# Stevens factors and the d levels of a Ti³⁺ centre in a strained oxide

In crystal field theory the neighbours of an ion act on its open shell through their electrostatic potential. Near the nucleus this potential is a sum of polynomials in $x$, $y$ and $z$. An *operator equivalent* is a polynomial in the angular momentum components that has, within one term of the ion, the same matrix as one of these coordinate polynomials, up to a constant. With the radial moment divided out, this constant is the *Stevens factor*.

## Premises and conventions

1. The ion has one open shell, with $n$ electrons of orbital quantum number $l$. They share one normalised radial function $\chi(r)$, which vanishes beyond a radius $b$ and has the moments $\langle r^k\rangle=\int_0^b \chi^2 r^{k+2}\,dr$. Closed shells are rigid and spherical and add a constant energy.
2. The neighbours are fixed point charges $-Ze$, with $Z>0$, at positions $\mathbf R_j$ with $R_j>b$. Each electron has the potential energy $V(\mathbf r)=\sum_j K/|\mathbf r-\mathbf R_j|$, where $K=Ze^2/(4\pi\varepsilon_0)$ is positive.
3. The field is diagonalised within one term $^{2S+1}L$, a set of $(2L+1)(2S+1)$ states with total orbital quantum number $L$ and total spin $S$. This is first-order degenerate perturbation theory. Spin–orbit coupling, mixing with other terms and mixing with orbitals of the neighbours are left out of the model.

Angular momenta are in units of $\hbar$, and states have Condon–Shortley phases. The eigenvalue of $L_z$ is $M$ for a term and $m$ for one electron. We write $L_\pm=L_x\pm iL_y$, $X=L(L+1)$ and $u=z/r$. The letters d and f stand for $l=2$ and $3$, and D and F for $L=2$ and $3$. The sign $\doteq$ means that two operators have the same matrix within the term.

## Problem 1. Which parts of the field split a shell?

Expand $V$ about the nucleus and find the powers of $r$ that can split a d shell and an f shell.

**Solution.** Premises 1 and 2 give $r<R_j$ wherever the electron density is nonzero, so the Legendre expansion converges there:

$$V(\mathbf r)=K\sum_j\sum_{k=0}^{\infty}\frac{r^k}{R_j^{k+1}}\,P_k(\cos\omega_j). \tag{1}$$

Here $\omega_j$ is the angle between $\mathbf r$ and $\mathbf R_j$. By the addition theorem, the part with a given $k$ is a linear combination of the polynomials $r^kY_{kq}$ with $q=-k,\dots,k$. The degree $k$ is called the rank.

A matrix element within the shell contains the angular integral of $Y_{lm'}^*Y_{kq}Y_{lm}$. The two orbitals have the same parity, so the integral vanishes for odd $k$. By the triangle rule of angular momentum addition it also vanishes for $k>2l$. The part with $k=0$ shifts all states equally, and we drop it by choosing the zero of energy.

A d shell is therefore split by ranks 2 and 4, and an f shell by ranks 2, 4 and 6. We normalise the axial ($q=0$) polynomials as $p_k^0=\nu_k r^kP_k(u)$, with $\nu_2=2$, $\nu_4=8$ and $\nu_6=16$:

$$\begin{aligned}
p_2^0&=3z^2-r^2,\\
p_4^0&=35z^4-30r^2z^2+3r^4,\\
p_6^0&=231z^6-315r^2z^4+105r^4z^2-5r^6.
\end{aligned} \tag{2}$$

For a site with a fourfold axis we also define $p_4^4=\mathrm{Re}\,(x+iy)^4=x^4-6x^2y^2+y^4$.

## Problem 2. Why can angular momenta replace coordinates?

Show that within one term the sum of $p_k^0$ over the electrons is proportional to an operator built from $\mathbf L$. Show that one constant serves all components of a given rank.

**Solution.** Put $w=x+iy$ and $\bar w=x-iy$. The commutation rules of angular momentum give $[L_+,w]=0$ and $[L_z,w]=w$, and the same two relations hold with $L_+$ in place of $w$.

Each of the operators $\sum_i w_i^k$ and $L_+^k$, where $i$ labels the electrons, therefore commutes with $L_+$ and raises $M$ by $k$. Each is thus the top component, $q=k$, of an irreducible tensor operator of rank $k$. The lower components follow by repeated use of the commutator

$$\mathcal C A=[L_-,A].$$

The Wigner–Eckart theorem states that a matrix element of such a tensor is a Clebsch–Gordan coefficient times a reduced matrix element that is independent of $M$, $M'$ and $q$. Within one term, two spin-independent tensors of equal rank have the same Clebsch–Gordan coefficients, so their matrices are proportional:

$$\sum_i w_i^k\doteq\theta_k\,\langle r^k\rangle\,L_+^k. \tag{3}$$

The moment $\langle r^k\rangle$ factors out because all electrons share one radial function, and the Stevens factor $\theta_k$ is then independent of that function. Equation (3) defines $\theta_k$ for $2L\ge k$. For $2L<k$ both matrices vanish by the triangle rule.

The operator $L_-$ does not lead out of the term. We may therefore apply $\mathcal C$ to both sides of (3) any number of times, and the same $\theta_k$ appears in every component.

After $k$ steps we reach $q=0$, so $\mathcal C^kw^k$ is a multiple of $r^kP_k(u)$. To find the multiple, use

$$\mathcal Cw=-2z,\qquad \mathcal Cz=\bar w,\qquad \mathcal C\bar w=0.$$

A commutator obeys the product rule, so for a parameter $t$

$$e^{t\mathcal C}w^k=(w-2tz-t^2\bar w)^k.$$

On the positive $z$ axis the right side is $(-2tz)^k$, and $P_k=1$ there. Comparing the coefficients of $t^k$ gives $\mathcal C^kw^k=(-2)^kk!\,r^kP_k(u)$. For even $k$ the result is

$$\sum_i p_k^0(\mathbf r_i)\doteq\theta_k\langle r^k\rangle\,O_k^0,\qquad O_k^0=\frac{\nu_k}{2^k\,k!}\,\mathcal C^kL_+^k. \tag{4}$$

The three factors are named $\alpha=\theta_2$, $\beta=\theta_4$ and $\gamma=\theta_6$.

## Problem 3. What are the operators?

Write $O_2^0$, $O_4^0$ and $O_6^0$ as polynomials in $L_z$, and find the operator equivalent of $p_4^4$. Evaluate the matrices of ranks 2 and 4 for $L=2$.

**Solution.** Write the component $q$ as $\mathcal C^{k-q}L_+^k=L_+^q\,h_q(L_z)$, starting from $h_k=1$. Let its commutator with $L_-$ act on a state $|M\rangle$, and use

$$L_-L_+=X-L_z(L_z+1),\qquad L_+L_-=X-L_z(L_z-1).$$

The two orders of the product give the two parts of a recursion:

$$h_{q-1}(M)=\big[X-(M+q)(M+q-1)\big]h_q(M)-\big[X-M(M-1)\big]h_q(M-1).$$

For $k=2$ it yields $h_1=-2(2M+1)$ and then $h_0=4(3M^2-X)$. For $k=4$ the intermediate steps are

$$\begin{aligned}
h_3&=-4(2M+3),\\
h_2&=8(7M^2+14M+9-X),\\
h_1&=-24(2M+1)(7M^2+7M+6-3X).
\end{aligned}$$

One more step gives $h_0$ for $k=4$, and six steps from $h_6=1$ give it for $k=6$. With the prefactor in (4), the operators are

$$\begin{aligned}
O_2^0={}&3L_z^2-X,\\
O_4^0={}&35L_z^4-(30X-25)L_z^2+3X^2-6X,\\
O_6^0={}&231L_z^6-(315X-735)L_z^4+(105X^2-525X+294)L_z^2\\
&-5X^3+40X^2-60X.
\end{aligned} \tag{5}$$

The parts of highest degree repeat (2) with $z\to L_z$ and $r^2\to X$. The remaining parts arise because the components of $\mathbf L$ do not commute.

Let $O_k^0(L,M)$ denote the eigenvalue in the state $|M\rangle$. In the top state, $M=L$, the eigenvalues factorise:

$$\begin{aligned}
O_2^0(L,L)&=L(2L-1),\\
O_4^0(L,L)&=2L(L-1)(2L-1)(2L-3),\\
O_6^0(L,L)&=2L(L-1)(L-2)(2L-1)(2L-3)(2L-5).
\end{aligned} \tag{6}$$

Both $\sum_i p_k^0$ and $O_k^0$ are Hermitian, so $\theta_k$ is real. Averaging (3) for $k=4$ with its adjoint then gives

$$\sum_i p_4^4(\mathbf r_i)\doteq\beta\langle r^4\rangle\,O_4^4,\qquad O_4^4=\tfrac12\left(L_+^4+L_-^4\right). \tag{7}$$

For $L=2$ we have $X=6$, and (5) gives these eigenvalues:

| $M$ | $O_2^0$ | $O_4^0$ |
|---|---|---|
| $0$ | $-6$ | $72$ |
| $\pm1$ | $-3$ | $-48$ |
| $\pm2$ | $6$ | $12$ |

The operator $O_4^4$ changes $M$ by four, so it couples $M=-2$ with $M=2$. The four ladder steps between these states have the elements $2$, $\sqrt6$, $\sqrt6$ and $2$, whose product is $24$. Hence $\langle2|O_4^4|{-2}\rangle=\langle-2|O_4^4|2\rangle=12$, and all other elements vanish.

## Problem 4. The factor α for one electron

Find $\alpha$ for a single electron with $l\ge1$. For a d electron, check the result in a state that was not used to derive it.

**Solution.** For one electron $L=l$. Since (4) holds for the whole matrix, one nonzero element fixes the factor. We choose $m=l$, where the angular density is proportional to $(1-u^2)^l$.

The required averages are ratios of the integrals

$$I_s=\int_{-1}^{1}u^{2s}(1-u^2)^l\,du.$$

For $s\ge1$ the function $u^{2s-1}(1-u^2)^{l+1}$ vanishes at both limits, so its derivative integrates to zero. This gives $(2s-1)(I_{s-1}-I_s)=2(l+1)I_s$, or

$$\frac{I_s}{I_{s-1}}=\frac{2s-1}{2l+2s+1}.$$

The averages $\langle u^{2s}\rangle=I_s/I_0$ follow one from another:

$$\begin{aligned}
\langle u^2\rangle&=\frac{1}{2l+3},\\
\langle u^4\rangle&=\frac{3}{(2l+3)(2l+5)},\\
\langle u^6\rangle&=\frac{15}{(2l+3)(2l+5)(2l+7)}.
\end{aligned} \tag{8}$$

The coordinate side of (4) is thus $\langle r^2\rangle\langle3u^2-1\rangle=-2l\langle r^2\rangle/(2l+3)$. By (6), the operator side is $\alpha\langle r^2\rangle\,l(2l-1)$. Equating them gives the one-electron factor

$$\boxed{\alpha_l=-\frac{2}{(2l-1)(2l+3)}} \tag{9}$$

Its values are $\alpha_d=-2/21$ and $\alpha_f=-2/45$.

The minus sign comes from the shape of the top state. There $\langle u^2\rangle$ is below the spherical value $1/3$, so the density is flattened towards the $xy$ plane. The average of $3z^2-r^2$ is then negative, while $O_2^0(l,l)$ is positive.

For the check, take the d state with $m=0$, whose normalised density in $u$ is $\tfrac58(3u^2-1)^2$. Direct integration gives

$$\langle3u^2-1\rangle=\frac58\int_{-1}^{1}(3u^2-1)^3\,du=\frac47.$$

The operator equivalent gives the same value, $\alpha_d\,O_2^0(2,0)=(-2/21)(-6)=4/7$.

## Problem 5. The factors β and γ for one electron

Find $\beta$ for $l\ge2$ and $\gamma$ for $l\ge3$. Check $\beta_d$ on an off-diagonal matrix element.

**Solution.** Insert the averages (8) into the polynomials (2) and bring each sum to a common denominator. In the state $m=l$,

$$\langle35u^4-30u^2+3\rangle=\frac{12\,l(l-1)}{(2l+3)(2l+5)},$$

$$\langle231u^6-315u^4+105u^2-5\rangle=-\frac{40\,l(l-1)(l-2)}{(2l+3)(2l+5)(2l+7)}.$$

Division by the eigenvalues (6) cancels the factors $l$, $l-1$ and $l-2$:

$$\boxed{\beta_l=\frac{6}{(2l-3)(2l-1)(2l+3)(2l+5)}} \tag{10}$$

$$\boxed{\gamma_l=-\frac{20}{(2l-5)(2l-3)(2l-1)(2l+3)(2l+5)(2l+7)}} \tag{11}$$

For a d electron $\beta_d=2/63$, and rank 6 does not contribute. For an f electron $\beta_f=2/495$ and $\gamma_f=-4/3861$.

For the check, write $p_4^4=r^4(1-u^2)^2\cos4\varphi$, where $\varphi$ is the azimuth. The d states with $m=\pm2$ have the density $\tfrac{15}{16}(1-u^2)^2$ and the phase factors $e^{\pm2i\varphi}$. Between them, the azimuthal average of $e^{-4i\varphi}\cos4\varphi$ is $1/2$, so

$$\frac{\langle2|p_4^4|{-2}\rangle}{\langle r^4\rangle}=\frac12\cdot\frac{15}{16}\int_{-1}^{1}(1-u^2)^4\,du=\frac{8}{21}.$$

Equation (7) gives $12\beta_d=8/21$ as well. The factor found from a diagonal element with $q=0$ thus reproduces an off-diagonal element with $q=4$.

## Problem 6. Several electrons: the Hund term

The Hund term of a shell is the term with the largest $S$ and, for that $S$, the largest $L$. Find its factor $\alpha_L$ for any filling with $L>0$. Tabulate $\alpha_L$ and $\beta_L$ for the d shell.

**Solution.** The state with $M=L$ and spin projection $S$ is a single Slater determinant. It is built by filling the spin-up orbitals in the order $m=l,\,l-1,\dots$, and then the spin-down orbitals in the same order.

In a determinant, the average of a sum of one-electron operators is the sum of their averages over the occupied orbitals. Applying (4) once to the term and once to each electron gives

$$\theta_k(\text{term})\;O_k^0(L,L)=\theta_k(\text{one electron})\sum_{\text{occupied}}O_k^0(l,m). \tag{12}$$

**Below half filling.** Let $N=2l+1$ and $n<N$. The occupied $m$ are $n$ consecutive integers with mean $(N-n)/2$ and variance $(n^2-1)/12$. The quantum numbers are

$$S=\frac n2,\qquad L=\frac{n(N-n)}{2}.$$

The mean square of $m$ is the squared mean plus the variance, and $l(l+1)=(N^2-1)/4$. Therefore

$$\sum_{\text{occupied}}\big[3m^2-l(l+1)\big]=\frac n4\Big[3(N-n)^2+n^2-N^2\Big]=L\,(N-2n).$$

Inserting this sum and $O_2^0(L,L)=L(2L-1)$ into (12) gives $\alpha_L=\alpha_l(N-2n)/(2L-1)$, in which $N-2n=2l+1-4S$.

**Above half filling.** The $N$ spin-up electrons fill every $m$ once. By the addition theorem their total density is spherical, so they contribute nothing to ranks $k>0$. They also contribute nothing to $M$.

The remaining $n'=n-N$ electrons give the same sum as before, with $n'$ in place of $n$. The spin is now $S=(N-n')/2$, so $N-2n'=-(2l+1-4S)$.

The two cases combine into

$$\boxed{\alpha_L=\mp\frac{2\,(2l+1-4S)}{(2l-1)(2l+3)(2L-1)}} \tag{13}$$

with the upper sign below half filling and the lower sign above it. A half-filled or full shell has $L=0$ in its Hund term, which has one orbital state and is not split.

For $\beta_L$ in the d shell, the table of Problem 3 gives the running sums $12$, $-36$, $36$ and $-12$ of $O_4^0$ over $m=2,1,0,-1$. By (6), $O_4^0(L,L)$ is $12$ for a D term and $180$ for an F term. Equations (12) and (13) then give:

| Filling | Hund terms | $\alpha_L$ | $\beta_L$ |
|---|---|---|---|
| d¹, d⁶ | ²D, ⁵D | $-2/21$ | $2/63$ |
| d², d⁷ | ³F, ⁴F | $-2/105$ | $-2/315$ |
| d³, d⁸ | ⁴F, ³F | $2/105$ | $2/315$ |
| d⁴, d⁹ | ⁵D, ²D | $2/21$ | $-2/63$ |

Both factors change sign between $n$ and $10-n$. For the same field and the same radial moments, the level pattern of one hole is therefore that of one electron turned upside down.

## Problem 7. The field of a strained octahedron

Place four charges at distance $a$ on the $\pm x$ and $\pm y$ axes, in the plane of a film. Place two more at distance $c$ on the $\pm z$ axis, along the film normal. Write the crystal field Hamiltonian of a d-shell term with operator equivalents.

**Solution.** For a charge on the $z$ axis, $r\cos\omega_j=\pm z$, and likewise for the other two axes. The two charges of an opposite pair contribute equally to each even rank in (1).

At rank 2 the axial pair gives $Kp_2^0/c^3$. The four charges in the plane give

$$\frac{K}{a^3}\big[(3x^2-r^2)+(3y^2-r^2)\big]=-\frac{K}{a^3}\,p_2^0.$$

At rank 4 the axial pair gives $Kp_4^0/(4c^5)$. The charges in the plane give

$$\frac{K}{4a^5}\big[35(x^4+y^4)-30r^2(x^2+y^2)+6r^4\big]=\frac{K}{16a^5}\big(3p_4^0+35p_4^4\big).$$

The last step uses $x^4+y^4=\tfrac14\big[3(x^2+y^2)^2+p_4^4\big]$ and $x^2+y^2=r^2-z^2$.

The part of $V$ that splits a d shell is thus $A_2^0p_2^0+A_4^0p_4^0+A_4^4p_4^4$, with

$$A_2^0=K\Big(\frac1{c^3}-\frac1{a^3}\Big),\qquad A_4^0=K\Big(\frac1{4c^5}+\frac3{16a^5}\Big),\qquad A_4^4=\frac{35K}{16a^5}. \tag{14}$$

Summing over the electrons and using (4) and (7) gives

$$H=B_2^0O_2^0+B_4^0O_4^0+B_4^4O_4^4, \tag{15}$$

$$B_2^0=\alpha\langle r^2\rangle A_2^0,\qquad B_4^0=\beta\langle r^4\rangle A_4^0,\qquad B_4^4=\beta\langle r^4\rangle A_4^4.$$

Each coefficient $B_k^q$ is an energy made of three separate factors. The geometry enters through $A_k^q$, the size of the orbital through $\langle r^k\rangle$, and the angular structure of the term through the Stevens factor.

## Problem 8. The levels of one d electron

Diagonalise (15) for one d electron. Find the splitting of the unstrained octahedron and the signs of the further splittings when $c\ne a$.

**Solution.** By Problem 3, the states $M=0$ and $M=\pm1$ are already eigenstates. The first is the orbital $d_{z^2}$, and the other two span $d_{xz}$ and $d_{yz}$.

The states $M=\pm2$ form a two-by-two block with equal diagonal elements and the off-diagonal element $12B_4^4$. Their angular parts are proportional to $(x\pm iy)^2$, so their sum is $d_{x^2-y^2}$ and their difference is $d_{xy}$. The energies are

$$\begin{aligned}
E_{z^2}&=-6B_2^0+72B_4^0,\\
E_{x^2-y^2}&=6B_2^0+12B_4^0+12B_4^4,\\
E_{xy}&=6B_2^0+12B_4^0-12B_4^4,\\
E_{xz}=E_{yz}&=-3B_2^0-48B_4^0.
\end{aligned} \tag{16}$$

The five energies add up to zero, and each orbital holds two spin states of equal energy.

For $c=a$, equation (14) gives $B_2^0=0$ and $B_4^4=5B_4^0$. The pair $d_{z^2}$, $d_{x^2-y^2}$, called $e_g$, then lies at $72B_4^0$. The other three orbitals, called $t_{2g}$, lie at $-48B_4^0$. With $\beta_d=2/63$ and $A_4^0=\frac{7}{16}\,\frac{K}{a^5}$, the $e_g$ pair is higher by

$$\Delta=120B_4^0=\frac53\,\frac{K\langle r^4\rangle}{a^5}. \tag{17}$$

For $c\ne a$, define $\delta_t=E_{xy}-E_{xz}$ and $\delta_e=E_{x^2-y^2}-E_{z^2}$. Equation (16) gives

$$\delta_t=9B_2^0+(60B_4^0-12B_4^4),\qquad \delta_e=12B_2^0-(60B_4^0-12B_4^4).$$

By (14), the bracket equals $15\beta K\langle r^4\rangle(c^{-5}-a^{-5})$. With $\alpha_d=-2/21$ and $\beta_d=2/63$,

$$\begin{aligned}
\delta_t&=-\frac67K\langle r^2\rangle\Big(\frac1{c^3}-\frac1{a^3}\Big)+\frac{10}{21}K\langle r^4\rangle\Big(\frac1{c^5}-\frac1{a^5}\Big),\\
\delta_e&=-\frac87K\langle r^2\rangle\Big(\frac1{c^3}-\frac1{a^3}\Big)-\frac{10}{21}K\langle r^4\rangle\Big(\frac1{c^5}-\frac1{a^5}\Big).
\end{aligned} \tag{18}$$

The two ranks reinforce each other in $\delta_e$ and oppose each other in $\delta_t$. To settle the signs, differentiate at fixed $a$ and fixed radial function:

$$\begin{aligned}
\frac{\partial\delta_t}{\partial c}&=\frac{2K}{21c^6}\big(27c^2\langle r^2\rangle-25\langle r^4\rangle\big),\\
\frac{\partial\delta_e}{\partial c}&=\frac{2K}{21c^6}\big(36c^2\langle r^2\rangle+25\langle r^4\rangle\big).
\end{aligned} \tag{19}$$

Premises 1 and 2 imply $\langle r^4\rangle\le b^2\langle r^2\rangle<c^2\langle r^2\rangle$, so both derivatives are positive. Both splittings vanish at $c=a$. They therefore have the sign of $c-a$ for every radial function that the premises allow.

## Problem 9. A Ti³⁺ centre in a model memory oxide

A Ti³⁺ ion has one 3d electron outside closed shells, and its term is ²D. Place it in the strained octahedron above as a model of an electron trapped on a titanium site in a memory oxide film.

The oxygen neighbours have an assumed charge number $Z$ = 2 and an assumed in-plane distance $a$ = 0.2 nm. The assumed radial function is $\chi\propto r^2(b-r)^3$ for $r<b$, with an assumed radius $b$ = 0.18 nm. All energies and lengths that follow belong to this model.

The axial distance is $c=a(1+\epsilon)$, while $a$ and $\chi$ stay fixed. Find the levels without strain and for a compression and an elongation of 2 %. In the two strained cases, find the lowest orbital and its average of $3z^2-r^2$.

**Solution.** The term has $l=2$, $L=2$ and $S=1/2$, and the shell is less than half full. Equation (13) with the upper sign gives

$$\alpha=-\frac{2\,(5-2)}{3\cdot7\cdot3}=-\frac{2}{21},$$

in agreement with (9). Equation (10) gives $\beta=2/63$. The rank-2 operator equivalent of the centre is therefore

$$3z^2-r^2\doteq-\frac{2}{21}\,\langle r^2\rangle\,(3L_z^2-6). \tag{20}$$

The radial probability density is proportional to $r^6(b-r)^6$. Euler's beta integral gives its moments:

$$\langle r^2\rangle=\frac{7\cdot8}{14\cdot15}\,b^2=\frac{4}{15}\,b^2,\qquad \langle r^4\rangle=\frac{7\cdot8\cdot9\cdot10}{14\cdot15\cdot16\cdot17}\,b^4=\frac{3}{34}\,b^4.$$

Their values are 0.864 Å² and 0.926 Å⁴, and $K$ = 28.8 eV Å. The shortest distance to a neighbour is the compressed $c$ = 0.196 nm. It exceeds $b$, so premise 2 holds in all three cases.

Equations (14) to (16) and (18) give the following values, all in meV:

| Quantity | Compressed | Unstrained | Elongated |
|---|---|---|---|
| $B_2^0$ | -18.51 | 0 | 17.09 |
| $B_4^0$ | 12.28 | 11.58 | 10.95 |
| $B_4^4$ | 57.89 | 57.89 | 57.89 |
| $E_{z^2}$ | 995.3 | 833.6 | 686.2 |
| $E_{x^2-y^2}$ | 731.0 | 833.6 | 928.6 |
| $E_{xy}$ | -658.4 | -555.7 | -460.7 |
| $E_{xz}=E_{yz}$ | -534.0 | -555.7 | -577.1 |
| $\delta_t$ | -124.4 | 0 | 116.3 |
| $\delta_e$ | -264.3 | 0 | 242.4 |

Without strain, $\alpha$ drops out because $A_2^0=0$. The electron then has three degenerate lowest orbitals, and (17) puts the $e_g$ pair 1.39 eV above them.

Strain brings $\alpha$ in. By (19) at $c=a$, the initial slope of $\delta_t$ is 60.1 meV per percent of strain, and that of $\delta_e$ is 126 meV per percent. In the compressed site, rank 2 contributes -166.6 meV to $\delta_t$ and rank 4 contributes 42.2 meV. The part proportional to $\alpha$ is the larger in size and sets the sign.

Under compression $A_2^0$ is positive, and the negative $\alpha$ makes $B_2^0$ negative. The lowest orbital is $d_{xy}$, in which $O_2^0$ has the eigenvalue $6$. By (20), its average of $3z^2-r^2$ is $-\tfrac47\langle r^2\rangle$ = −0.494 Å², so the density is flattened into the film plane, away from the two closer charges.

Under elongation $A_2^0$ is negative and $B_2^0$ is positive. The lowest level is the pair $d_{xz}$, $d_{yz}$, in which $O_2^0$ has the eigenvalue $-3$. Its average of $3z^2-r^2$ is $\tfrac27\langle r^2\rangle$ = 0.247 Å², so the density is stretched along the film normal, and the pair lies 116.3 meV below $d_{xy}$.

How do the levels move as the site passes from compression to elongation? The plot shows the energies (16) against the strain $\epsilon$ at fixed $Z$ = 2, $a$ = 0.2 nm and $b$ = 0.18 nm, with the two strained cases of the table marked. The $e_g$ and $t_{2g}$ levels both reverse their order at $\epsilon=0$, where the lowest level changes from $d_{xy}$ to the pair $d_{xz}$, $d_{yz}$, and the $e_g$ splitting grows about twice as fast as the $t_{2g}$ splitting.

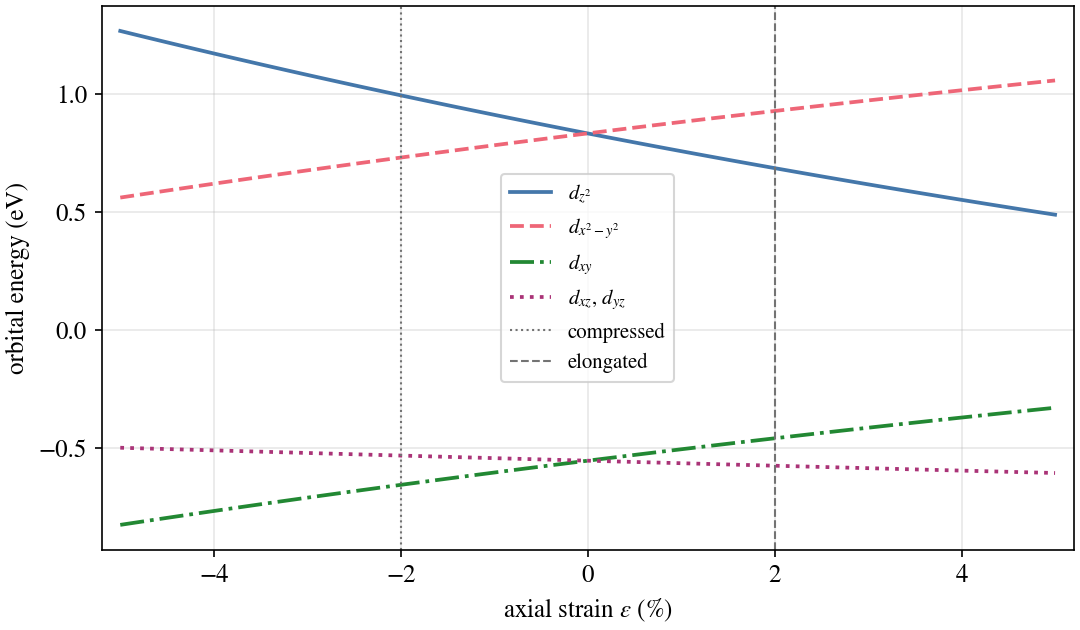

